Appendix: The small-spread assumption in alpha-power delay statistics

A.1 Premises and the result examined

The alpha-power model gives the delay of an inverter's falling output as

t = K V/(V − VT − δ)^α.   (1)

Here V is the supply, VT the mean threshold of the n-channel transistor and δ the deviation of one transistor's threshold from that mean. The factor K, which contains load and drive strength, is the same for all transistors, as are V and the exponent α. The deviation δ has mean zero and standard deviation σ_VT. The nominal delay t₀ is the delay at δ = 0, and ⟨…⟩ denotes the average over transistors.

For small threshold spread the model gives

σ_t/t₀ = α σ_VT/(V − VT),
⟨t⟩/t₀ − 1 = α(α+1) σ_VT²/[2(V − VT)²].   (2)

The assumption examined is the word "small". Its measure is the ratio of threshold spread to mean overdrive,

s = σ_VT/(V − VT).

A.2 Where the assumption enters

With u = δ/(V − VT), equation (1) becomes t/t₀ = (1 − u)^(−α). For |u| < 1 the binomial series gives

t/t₀ = 1 + αu + a₂u² + a₃u³ + a₄u⁴ + …,   (3)

a₂ = α(α+1)/2,
a₃ = α(α+1)(α+2)/6,
a₄ = α(α+1)(α+2)(α+3)/24.

The first line of (2) keeps the series up to u, and the second keeps it up to u². Since ⟨u⟩ = 0 and ⟨u²⟩ = s², these truncations give σ_t/t₀ = αs and a mean shift of a₂s². The assumption therefore enters as the neglect of a₂ and all later coefficients in the spread, and of a₃ and all later ones in the mean.

Dropping the assumption requires a statement about the tails. If δ had an unbounded Gaussian distribution, its density would be positive at u = 1, where the overdrive vanishes. For α ≥ 1 the function (1 − u)^(−α) is not integrable up to that point, so the mean delay would not exist, even with the average restricted to u < 1. The distribution is therefore taken to be symmetric and bounded, with |u| ≤ b < 1. Series (3) then converges uniformly and may be averaged term by term.

A.3 The first correction

Let κ = ⟨u⁴⟩/s⁴ be the kurtosis, which depends on the shape of the distribution and not on its width. By symmetry the odd moments vanish. The mean of (3) is

⟨t⟩/t₀ − 1 = a₂s² + a₄κs⁴ + O(s⁶).

Dividing the second term by the first gives

⟨t⟩/t₀ − 1 = a₂s² [1 + A s² + O(s⁴)],
A = (α+2)(α+3)κ/12.   (4)

For the variance, three contributions reach order s⁴ or lower:

- the variance of αu, which is α²s²;
- the variance of a₂u², which is a₂²(κ − 1)s⁴;
- twice the covariance of αu and a₃u³, which is 2αa₃κs⁴.

The covariance of u and u² is ⟨u³⟩ = 0. The sum is

σ_t²/t₀² = α²s² {1 + s² [(α+1)²(κ − 1)/4 + (α+1)(α+2)κ/3] + O(s⁴)}.

The square root halves the coefficient of s² in the braces:

σ_t/t₀ = αs [1 + B s² + O(s⁴)],
B = (α+1)²(κ − 1)/8 + (α+1)(α+2)κ/6.   (5)

At this order the choice of denominator matters. If the spread is divided by the mean delay ⟨t⟩ instead of t₀, the factor 1/(1 + a₂s²) changes B into B − α(α+1)/2.

The sign of the error in (2) can be found without truncation. All coefficients in (3) are positive for α > 0, and all even moments of u are positive, so every term omitted from the mean is positive. In the variance, the covariance of two odd powers of u is an even moment and hence positive. Two even powers are both increasing functions of |u|, so their covariance is not negative. An odd and an even power have zero covariance. Both lines of (2) are therefore lower bounds under the stated premises: a symmetric threshold spread makes the gate slower on average, and its delay more scattered, than the small-spread formulas state.

A.4 Size for a 65 nm inverter model

The model inverter of the 65 nm generation runs at V = 1.2 V. Its assumed parameters are VT = 0.35 V, α = 1.3 and σ_VT = 30 mV. The assumed threshold distribution is a Gaussian cut off symmetrically at c = 4 times its uncut standard deviation w. The results below belong to this model.

Write δ = wz, with density proportional to exp(−z²/2) for |z| ≤ c. Integration by parts gives the moments

⟨z²⟩ = 1 − q,
⟨z⁴⟩ = 3(1 − q) − c²q,
q = 2c exp(−c²/2)/[√(2π) erf(c/√2)].

Since σ_VT is the standard deviation after the cut, w = σ_VT/√⟨z²⟩. The kurtosis is κ = ⟨z⁴⟩/⟨z²⟩² = 2.986, and equations (4) and (5) give A = 3.53 and B = 5.09.

At the nominal supply the overdrive is 0.850 V and s = 0.0353. The consequences are:

- Delay spread: αs = 4.588 % of t₀. The first correction raises it by the relative amount Bs² = 0.634 %, to 4.617 %.
- Mean shift: a₂s² = 0.1862 % of t₀. The first correction raises it by the relative amount As² = 0.440 %, to 0.1870 %.

Both corrections grow as 1/(V − VT)² when VT and σ_VT are held fixed. Lowering the supply to 0.6 V multiplies them by 11.6. The table compares the first corrections with the full relative errors of (2), found by numerical averaging of (1 − u)^(−α) and its square over the cut Gaussian.

Relative increase over (2), in %

Supply | Spread, first correction | Spread, full | Mean shift, first correction | Mean shift, full
1.2 V | 0.634 | 0.640 | 0.440 | 0.443
0.6 V | 7.33 | 8.25 | 5.08 | 5.53

The averages exist at both supplies because the largest deviation stays below the overdrive: the bound b = cw/(V − VT) is 0.141 at the nominal supply and 0.480 at the lower one.

Equation (5) also converts a tolerated relative error ε in the delay spread into a supply. Setting Bs² = ε gives

V = VT + σ_VT √(B/ε).   (6)

For ε = 5 % this supply is 0.653 V. At the nominal 1.2 V the first correction to the spread lies below that tolerance; at 0.6 V it lies above it.

How closely does (6) locate the supply at which the small-spread formula for the delay spread reaches the tolerated error? The plot shows the relative increase of σ_t/t₀ over αs against the supply, from the full average and from the first correction, with VT = 0.35 V, σ_VT = 30 mV, α = 1.3 and c = 4 held fixed. The full curve lies above the first correction and crosses the tolerance of 5 % at a slightly higher supply than (6) gives; the gap between the curves widens as the supply falls.

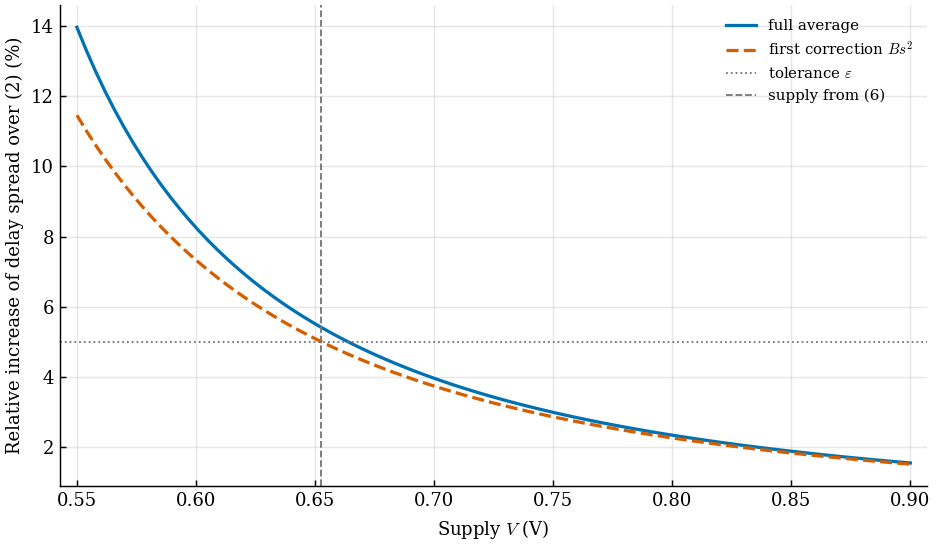

